\section{Square-root singularity of solution and Jacobian at a voltage turning point}

\subsection{Premises and conventions}

Let $u\in\mathbb{R}^n$ collect the unknowns of a discretised device problem, let $V$ be the applied voltage, and let the steady state obey
\begin{equation}
F(u,V)=0,\qquad F:\mathbb{R}^n\times\mathbb{R}\to\mathbb{R}^n .
\label{eq:F}
\end{equation}
The Jacobian is $J=\partial F/\partial u$. A subscript $t$ marks values at the turning point $(u_t,V_t)$, where $F=0$. Write $F_V=\partial F/\partial V$ at that point and $B[\cdot,\cdot]$ for the symmetric bilinear map of second derivatives of $F$ with respect to $u$ there. The premises are as follows.

(P1) $F$ is three times continuously differentiable near $(u_t,V_t)$.

(P2) The kernel of $J_t$ is one-dimensional and spanned by $\phi$. The left null vector $\psi$, with $\psi^TJ_t=0$, satisfies $\psi^T\phi\neq0$ and is scaled so that $\psi^T\phi=1$.

(P3) The two numbers
\begin{equation}
a=\psi^TF_V,\qquad b=\psi^TB[\phi,\phi]
\label{eq:ab}
\end{equation}
are both nonzero.

(P4) The terminal current is $I=\mathcal{I}(u,V)$ with $\mathcal{I}$ twice continuously differentiable, and $m=\nabla_u\mathcal{I}\cdot\phi\neq0$ at the turning point.

Since $\psi^T\phi=1$, every vector splits uniquely into a multiple of $\phi$ and a vector in $\psi^\perp=\{z:\psi^Tz=0\}$. The range of $J_t$ lies in $\psi^\perp$ and has dimension $n-1$, so it equals $\psi^\perp$. The kernel of $J_t$ meets $\psi^\perp$ in zero alone. Hence $J_t$ maps $\psi^\perp$ invertibly onto itself.

\subsection{The solution curve}

Write
\begin{equation}
u=u_t+s\phi+z,\qquad \psi^Tz=0,\qquad V=V_t+\nu .
\label{eq:split}
\end{equation}
For given $s$, equation (\ref{eq:F}) is a system of $n$ equations for the $n$ unknowns $(z,\nu)\in\psi^\perp\times\mathbb{R}$. Its linearisation at the origin sends $(\zeta,\mu)$ to $J_t\zeta+F_V\mu$. If this image vanishes, multiplication by $\psi^T$ gives $a\mu=0$, so $\mu=0$; then $J_t\zeta=0$ with $\zeta\in\psi^\perp$ gives $\zeta=0$. The linearisation is therefore invertible. By the implicit function theorem, all solutions near $(u_t,V_t)$ form one curve $z(s),\nu(s)$, three times continuously differentiable, with $z(0)=0$ and $\nu(0)=0$.

Differentiating $F=0$ once along the curve at $s=0$ gives
\begin{equation}
J_t\,[\phi+z'(0)]+F_V\,\nu'(0)=0 .
\end{equation}
Multiplication by $\psi^T$ yields $\nu'(0)=0$, and then $z'(0)=0$. In the second derivative all terms containing $\nu'(0)$ or $z'(0)$ drop out:
\begin{equation}
B[\phi,\phi]+J_tz''(0)+F_V\,\nu''(0)=0 .
\end{equation}
Multiplication by $\psi^T$ now gives
\begin{equation}
\nu''(0)=\kappa,\qquad \kappa=-\frac{b}{a}\neq0,
\qquad V-V_t=\frac{\kappa}{2}s^2+O(s^3).
\label{eq:parabola}
\end{equation}

\subsection{Square root in solution and current}

Taylor's formula with integral remainder gives
\begin{equation}
\nu(s)=\frac{\kappa}{2}s^2h(s),\qquad
h(s)=\frac{2}{\kappa}\int_0^1(1-\tau)\,\nu''(\tau s)\,d\tau ,
\end{equation}
where $h$ is continuously differentiable and $h(0)=1$. Put $\sigma=s\sqrt{h(s)}$. Then $\sigma=s+O(s^2)$ and $d\sigma/ds=1$ at $s=0$, so the relation inverts to $s=\sigma+O(\sigma^2)$, while $V-V_t=\kappa\sigma^2/2$ holds without remainder. Solutions near the turning point thus require $(V-V_t)/\kappa\geq0$. For $(V-V_t)/\kappa>0$ there are two of them,
\begin{equation}
s_\pm=\pm\sqrt{\frac{2(V-V_t)}{\kappa}}+O(|V-V_t|).
\label{eq:s}
\end{equation}
On the curve $u-u_t=s\phi+O(s^2)$ and $V-V_t=O(s^2)$. Expanding $\mathcal{I}$ to first order gives $I-I_t=ms+O(s^2)$, hence
\begin{equation}
I_\pm-I_t=\pm m\sqrt{\frac{2(V-V_t)}{\kappa}}+O(|V-V_t|).
\label{eq:I}
\end{equation}

\subsection{Square root in the critical eigenvalue}

Let $J(s)$ be the Jacobian on the curve. Seek an eigenpair from
\begin{equation}
J(s)w=\lambda w,\qquad \psi^Tw=1,
\label{eq:eig}
\end{equation}
starting at $w=\phi$, $\lambda=0$. The linearisation in $(w,\lambda)$ at $s=0$ sends $(\omega,\mu)$ to $(J_t\omega-\mu\phi,\ \psi^T\omega)$. If both parts vanish, multiplication of the first by $\psi^T$ gives $\mu=0$; then $\omega$ is a multiple of $\phi$, and $\psi^T\omega=0$ makes it zero. The implicit function theorem supplies a twice continuously differentiable pair $w(s),\lambda(s)$. Differentiating (\ref{eq:eig}) at $s=0$ and multiplying by $\psi^T$ removes the term $J_tw'(0)$. Because $\nu'(0)=z'(0)=0$, the derivative of $J(s)$ at $s=0$ is $B[\phi,\cdot]$. Therefore $\lambda'(0)=\psi^TB[\phi,\phi]=b$, and
\begin{equation}
\lambda_\pm=\pm b\sqrt{\frac{2(V-V_t)}{\kappa}}+O(|V-V_t|).
\label{eq:lambda}
\end{equation}
The critical eigenvalue has opposite signs on the two branches sufficiently near the turning point.

\subsection{Newton iteration at the turning voltage}

Fix $V=V_t$. Let $e=u-u_t=s\phi+z$ with $z\in\psi^\perp$ be the error of an iterate, $s\neq0$, and let $\eta=|z|/|s|\leq1$. The full Newton step gives a new error $e^+$ with $J(u)e^+=J(u)e-F(u,V_t)$. Inserting
\begin{equation}
F(u,V_t)=J_te+\tfrac12B[e,e]+O(|e|^3),\qquad
J(u)=J_t+B[e,\cdot]+O(|e|^2)
\end{equation}
leaves
\begin{equation}
J(u)e^+=f,\qquad f=\tfrac12B[e,e]+O(|e|^3).
\label{eq:newton}
\end{equation}
Split $e^+=s^+\phi+z^+$. The part of (\ref{eq:newton}) in $\psi^\perp$, where $J_t$ is invertible, gives for small $|e|$
\begin{equation}
|z^+|\leq C\,(|f|+|e|\,|s^+|)
\label{eq:zplus}
\end{equation}
with a constant $C$. Multiplication of (\ref{eq:newton}) by $\psi^T$, with $\psi^TB[e,\phi]=s\,[b+O(\eta)]$ and (\ref{eq:zplus}), gives
\begin{equation}
s\,s^+\,[b+O(\eta+|s|)]=\psi^Tf+O(|s|\,|f|).
\label{eq:proj}
\end{equation}
These two relations hold for any right-hand side $f$. With $f=0$ and small $\eta+|s|$ they force $s^+=0$ and $z^+=0$, so $J(u)$ is invertible and the step exists. For the actual $f$, $|f|=O(s^2)$ and $\psi^Tf=\tfrac12s^2[b+O(\eta+|s|)]$. Hence
\begin{equation}
s^+=s\left[\tfrac12+O(\eta+|s|)\right],\qquad z^+=O(s^2).
\label{eq:half}
\end{equation}
Choose $\theta$ and $s_0$ so small that $\eta\leq\theta$ and $0<|s|\leq s_0$ imply $\tfrac14\leq|s^+/s|\leq\tfrac34$. Then $\eta^+=|z^+|/|s^+|=O(|s|)$, and a further reduction of $s_0$ ensures $\eta^+\leq\theta$. Every start in this double cone about the kernel direction therefore produces iterates that stay in it, with $s_k\to0$ and $\eta_k\to0$, and
\begin{equation}
\lim_{k\to\infty}\frac{|u_{k+1}-u_t|}{|u_k-u_t|}=\frac12 .
\label{eq:ratio}
\end{equation}
Convergence is linear with ratio $1/2$. Since $\psi^TJ_t=0$, the projected residual is
\begin{equation}
\psi^TF(u_k,V_t)=\tfrac12bs_k^2\,[1+O(\eta_k+|s_k|)] .
\label{eq:res}
\end{equation}
It falls by a factor tending to $1/4$ per step, and the error scales as the square root of this residual.

\subsection{Illustration: a CMOS latch-up model at its holding voltage}

Consider a lumped model of the parasitic pnp--npn pair. Both transistors have the same assumed transport saturation current $I_s=$ 10⁻¹⁵ A and the same assumed forward current gain $\beta=$ 10. Reverse base current is set to zero. The well and substrate resistances are equal, with the assumed value $R=$ 1000 $\Omega$. The temperature is 300 K and $V_{\rm th}=k_BT/q$. Let $xV_{\rm th}$ be the npn base--emitter voltage, $yV_{\rm th}$ the pnp emitter--base voltage and $U=V/V_{\rm th}$ the scaled supply voltage. The shared collector junction then has the scaled forward bias $x+y-U$. With $\varepsilon=RI_s/V_{\rm th}$, current conservation at the substrate and well nodes reads
\begin{equation}
\begin{array}{l}
F_1=\varepsilon\left[e^y-e^{x+y-U}-(e^x-1)/\beta\right]-x=0,\\[4pt]
F_2=\varepsilon\left[e^x-e^{x+y-U}-(e^y-1)/\beta\right]-y=0 .
\end{array}
\label{eq:latch}
\end{equation}
The supply current is the pnp emitter current plus the well-resistor current,
\begin{equation}
I=I_s\left[e^y-e^{x+y-U}+\frac{e^y-1}{\beta}\right]+\frac{V_{\rm th}}{R}\,y .
\label{eq:supply}
\end{equation}

For symmetric states $x=y=u$, both equations reduce to $e^{2u-U}=g(u)$, so that
\begin{equation}
g(u)=\left(1-\frac1\beta\right)e^u+\frac1\beta-\frac{u}{\varepsilon},
\qquad U(u)=2u-\ln g(u),\qquad g>0 .
\end{equation}
The Jacobian has equal diagonal entries and equal off-diagonal entries. Its eigenvalues, for the directions $(1,1)$ and $(1,-1)$, are
\begin{equation}
\lambda=\varepsilon\,[g'(u)-2g(u)],\qquad
\lambda_-^{\rm odd}=-1-\varepsilon\left(1+\frac1\beta\right)e^u<0 .
\end{equation}
The first vanishes where $g'=2g$, which is also where $dU/du=0$. Of the zeros of $g'-2g$, a concave function of $u$, take the larger, $u_h$. With $\phi=(1,1)^T$ and $\psi=(\tfrac12,\tfrac12)^T$, differentiation of (\ref{eq:latch}) gives
\begin{equation}
a=\varepsilon g_h,\qquad b=\varepsilon(g_h''-4g_h),\qquad
\kappa=4-\frac{g_h''}{g_h},
\end{equation}
where the subscript $h$ denotes evaluation at $u_h$. Differentiating (\ref{eq:supply}) along $\phi$ and using $g_h'=2g_h$ gives
\begin{equation}
m=2I_s\left(\frac{e^{u_h}}{\beta}+\frac1\varepsilon\right).
\end{equation}

The numerical root is $u_h=$ 28.092, with $\varepsilon g_h=$ 27.1, $\kappa=$ 1.96 and $b=$ −53.2. Since $\kappa>0$, the voltage has a local minimum there, which defines the holding point of the model: $V_h=$ 0.7473 V and $I_h=$ 1.769 mA. All premises hold, and (\ref{eq:I}) becomes
\begin{equation}
I_\pm-I_h\simeq\pm m\sqrt{\frac{2(V-V_h)}{\kappa V_{\rm th}}} ,
\end{equation}
with $m=$ 0.369 mA. At 0.1 mV above $V_h$ this leading law gives current offsets of $\pm$0.0231 mA. Solving (\ref{eq:latch}) itself gives 0.0246 mA on the upper branch and −0.0219 mA on the lower one. The leading law (\ref{eq:lambda}) gives critical eigenvalues of −3.34 and 3.34 on these branches; the full Jacobian gives −3.56 and 3.14.

The plot below shows the supply voltage above $V_h$ against the current offset $I-I_h$ for the symmetric states, with $I_s=$ 10⁻¹⁵ A, $\beta=$ 10, $R=$ 1000 $\Omega$ and $T=$ 300 K held fixed. The lower branch (left) and the upper branch (right) join smoothly at the voltage minimum, where $dV/dI=0$, so the current as a function of voltage has a vertical tangent there. Away from the minimum the full model lies below the parabola of the leading law on the upper branch and above it on the lower one.

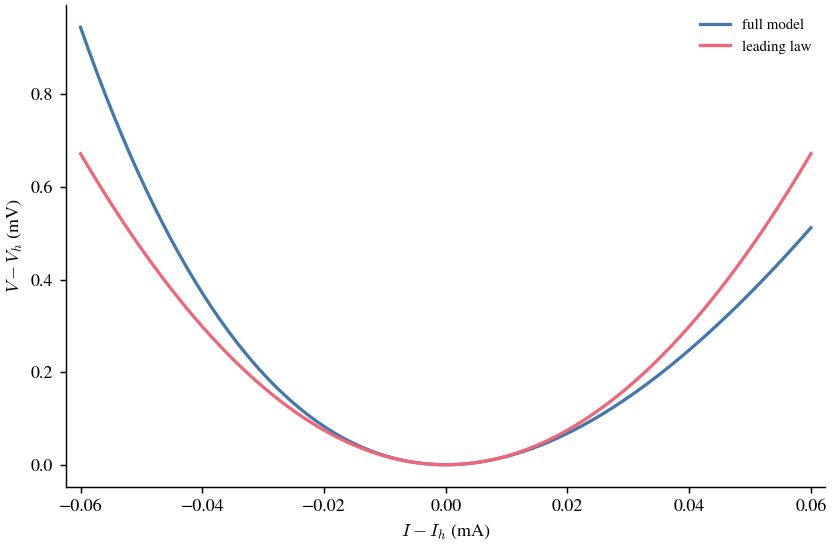

At $V=V_h$, start Newton's method from $x_0=u_h+{}$0.3 and $y_0=u_h+{}$0.2. Here $s_k=(x_k+y_k)/2-u_h$, and $\zeta_k=(x_k-y_k)/2$ measures the component outside the kernel direction.

\begin{center}
\begin{tabular}{cccc}
$k$ & $s_k$ & $s_{k+1}/s_k$ & $\zeta_k/s_k$ \\
\hline
0 & 0.2500 & 0.5420 & 0.20000 \\
1 & 0.1355 & 0.5319 & 0.04204 \\
2 & 0.0721 & 0.5178 & 0.00495 \\
3 & 0.0373 & 0.5093 & 0.00033 \\
7 & 0.0024 & 0.5006 & 0
\end{tabular}
\end{center}

The error ratio approaches $1/2$ while the iterates align with the kernel direction, as (\ref{eq:half}) and (\ref{eq:ratio}) require.